SECOND ZONE PASS OVER A LONG UNIFORM ROD: MARGIN COMMENTS

The result under comment. A molten zone of length L travels twice, in the same direction, along a rod that initially holds the uniform solute concentration C₀. With x measured from the head and y = x/L, the solid left by the second pass has the concentration

C₂(y)/C₀ = 1 − (1 − k) e^(−ky) [2 − e^(−k) + k y e^(−k)].   (1)

For small k its head value tends to (3/2) k² C₀. The comments below derive (1), its range and its head value.

Comment 1, on the premises.
The rod has length ℓ ≥ 2L and a constant cross-section. Solid and melt have equal density, so the zone keeps its length while equal volumes melt and freeze. The melt is uniform in composition. Solute does not diffuse in the solid, and none enters or leaves through the surface. Concentrations count atoms per volume. The segregation coefficient k > 0 is the ratio of the concentration in the solid now freezing to that in the melt, and it is constant. Each pass begins with the zone opened to its full length, from x = 0 to x = L, before any freezing starts. The second pass begins after the whole rod has solidified.

Comment 2, on what x means.
The coordinate x marks the freezing interface, at the rear of the zone. The melting interface is then at x + L. So at the moment when solid forms at y, the zone takes in material from y + 1. This shift by one zone length is the source of the factors e^(−k) in (1).

Comment 3, on the balance that governs each pass.
Let Cₙ be the profile after pass n, with C₀ the uniform start. When the freezing interface stands at y, all solute that lay between 0 and y + 1 before the pass is now in one of two places: in the new solid between 0 and y, or in the melt. The melt concentration is Cₙ(y)/k, because the solid forming at y has k times that concentration. Per unit cross-section, and after division by L, conservation reads

∫₀^y Cₙ(t) dt + Cₙ(y)/k = ∫₀^(y+1) Cₙ₋₁(t) dt.   (2)

This holds as long as the melting interface has not passed the end of the rod. Two facts follow from (2).

At y = 0 the first integral vanishes, which gives the starting value

Cₙ(0) = k ∫₀^1 Cₙ₋₁(t) dt.   (3)

For a continuous feed profile, differentiation with respect to y gives

dCₙ/dy + k Cₙ(y) = k Cₙ₋₁(y + 1).   (4)

The starting value is thus k times the mean over the first zone length. It is not k times the old concentration at the head, because the whole first zone is melted and mixed before the first solid forms.

Comment 4, on the first pass.
Here the feed is C₀ everywhere, so (3) gives C₁(0) = k C₀ and (4) becomes dC₁/dy + k C₁ = k C₀. The constant C₀ solves this equation, and the homogeneous solution is a multiple of e^(−ky). Fitting the starting value gives

C₁(y)/C₀ = 1 − (1 − k) e^(−ky).   (5)

The melting interface reaches the end of the rod when x + L = ℓ. Hence (5) holds for 0 ≤ x ≤ ℓ − L.

Comment 5, on the phrase "far from the tail".
The second pass uses the feed C₁(y + 1). Formula (5) supplies it if x + L ≤ ℓ − L. The condition for what follows is therefore

0 ≤ x ≤ ℓ − 2L.

Within this range no further approximation enters: under the premises of comment 1, the tail has no influence there. The reason is that the zone has not yet met any material from the last zone length of the rod, where the first pass ended under a different balance.

Comment 6, on the starting value of the second pass.
Insert (5) into (3):

C₂(0)/C₀ = k ∫₀^1 [1 − (1 − k) e^(−kt)] dt
= k − (1 − k)(1 − e^(−k)).   (6)

The factor k in front has cancelled the 1/k from integrating the exponential.

Comment 7, on the term proportional to y.
By (5), the feed of the second pass is

C₁(y + 1)/C₀ = 1 − (1 − k) e^(−k) e^(−ky).

Multiply (4), with n = 2, by e^(ky). The left side becomes the derivative of e^(ky) C₂, so that

d/dy [e^(ky) C₂/C₀] = k e^(ky) − k (1 − k) e^(−k).

The last term is constant. The feed approaches C₀ with the same decay constant k as the melt itself, so the two exponentials cancel, and integrating a constant produces a factor y. Integration from 0 to y gives

e^(ky) C₂(y)/C₀ − C₂(0)/C₀ = e^(ky) − 1 − (1 − k) k y e^(−k).

Comment 8, on collecting the terms.
Multiply by e^(−ky) and solve for C₂:

C₂(y)/C₀ = 1 + e^(−ky) [C₂(0)/C₀ − 1 − (1 − k) k y e^(−k)].

From (6),

C₂(0)/C₀ − 1 = −(1 − k) − (1 − k)(1 − e^(−k)) = −(1 − k)(2 − e^(−k)).

Taking out the common factor −(1 − k) leaves the bracket 2 − e^(−k) + k y e^(−k), and this is (1).

Comment 9, on the head value for small k.
One might expect k² C₀, as if each pass multiplied the head concentration by k. By (3), that would require the mean concentration over the first zone length to be k C₀ after pass one. By (5) the concentration there starts at k C₀ and rises with y. To first order in k, for 0 ≤ y ≤ 1,

C₁(y)/C₀ = k (1 + y) + terms of order k².

The mean of 1 + y over the first zone length is 3/2. The melt therefore starts at (3/2) k C₀, and the first solid at (3/2) k² C₀. Expanding (6) confirms this and adds the next term:

C₂(0)/C₀ = (3/2) k² − (2/3) k³ + terms of order k⁴.   (7)

The terms linear in k cancel between the two parts of (6), so e^(−k) has to be carried to second order to obtain the factor 3/2.

For any k between 0 and 1, (5) gives C₁(y) > k C₀ at y > 0. The mean over the first zone length then exceeds k C₀, and (3) gives C₂(0) > k² C₀. The inequality does not need small k.

The full head value (6) after two passes is set against its leading term (3/2) k² and against the naive k², all in units of C₀ and as functions of k. The full curve leaves k = 0 along the leading term, then falls below it. It stays above k² for every k between 0 and 1 and meets it only at k = 1, where nothing is segregated.

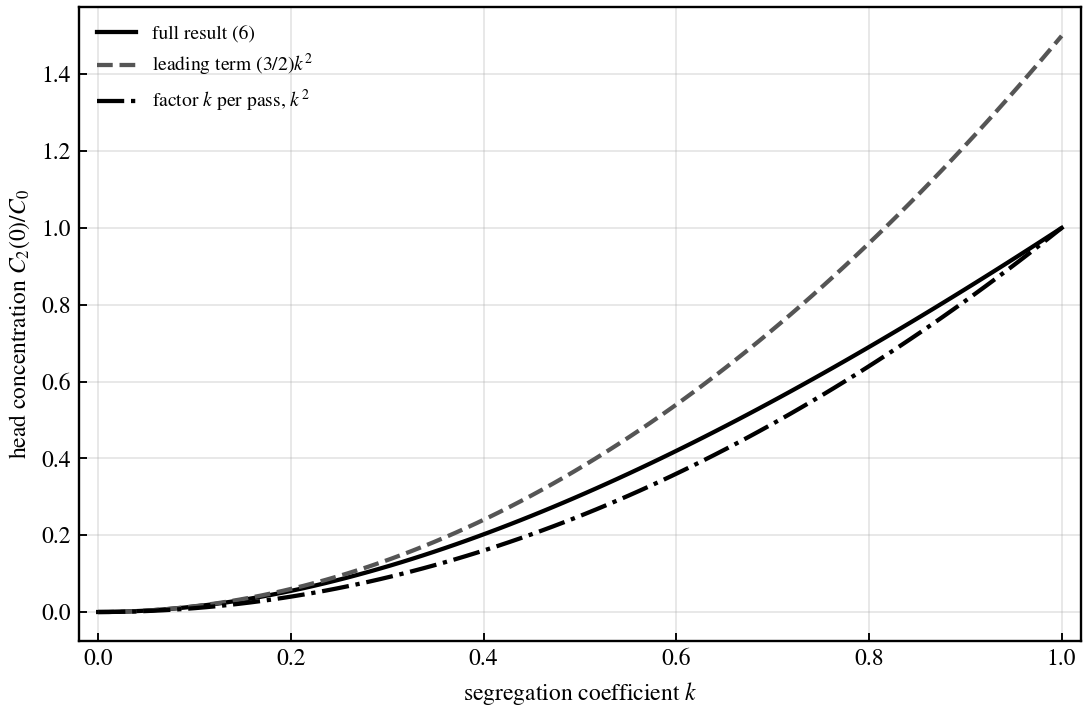

Comment 10, on where the second pass helps.
Subtract (1) from (5):

[C₁(y) − C₂(y)]/C₀ = (1 − k) e^(−ky) [1 − e^(−k) + k y e^(−k)].   (8)

For 0 < k < 1 every factor is positive, so the second pass lowers the concentration throughout the range of comment 5. The derivative of (8) with respect to y is

k (1 − k) e^(−ky) [2 e^(−k) − 1 − k y e^(−k)].

If ln 2 ≤ k < 1, the bracket is negative for every y > 0, and the largest reduction occurs at the head. If k < ln 2, the reduction first grows with y and peaks at y = (2 − e^k)/k, provided that this point lies within the range.

Comment 11, on where the solute has gone.
Define the deficit D₂(y) as the integral of 1 − C₂/C₀ from 0 to y. It counts the missing solute in units of C₀L per cross-section, that is, in original zone contents. Integration of (1) gives

D₂(y) = [(1 − k)/k] [2 − e^(−ky) (2 + k y e^(−k))].   (9)

For a rod long enough that ky becomes large within the range, D₂ tends to 2(1 − k)/k. The same integral of (5) tends to (1 − k)/k, so in this limit each of the two passes contributes the same amount. The balance shows why. Far along the rod the melt approaches the concentration C₀/k and holds 1/k original zone contents. One of these is the normal content of the length it occupies, and the excess 1/k − 1 = (1 − k)/k has been carried forward from the solid behind.

Comment 12, a numerical illustration: boron in silicon.
Take a model silicon rod with an assumed constant segregation coefficient k = 0.8 for boron. The rod is 800 mm long, the zone 20 mm, and the initial boron concentration is 10¹⁶ cm⁻³. Formula (1) then applies up to x = 760 mm. From (5) and (1):

x = 0 mm: C₁/C₀ = 0.800, C₂/C₀ = 0.690
x = 20 mm: C₁/C₀ = 0.910, C₂/C₀ = 0.828
x = 40 mm: C₁/C₀ = 0.960, C₂/C₀ = 0.908
x = 100 mm: C₁/C₀ = 0.996, C₂/C₀ = 0.988

At the head, the second pass lowers the boron concentration from 8.00 × 10¹⁵ cm⁻³ to 6.90 × 10¹⁵ cm⁻³. Multiplying by k twice would have given 6.40 × 10¹⁵ cm⁻³, which is too low, as comment 9 requires. The leading small-k term (3/2) k² C₀ would give 9.60 × 10¹⁵ cm⁻³, which lies above even the first-pass value; at this k the full expression (6) is needed.

Since k exceeds ln 2, the head is also the place where the second pass removes most. By (9), the solid up to x = 760 mm has lost 1.00 × 10¹⁶ boron atoms per cm² of cross-section in the two passes together. This equals 0.500 original zone contents, now carried towards the tail.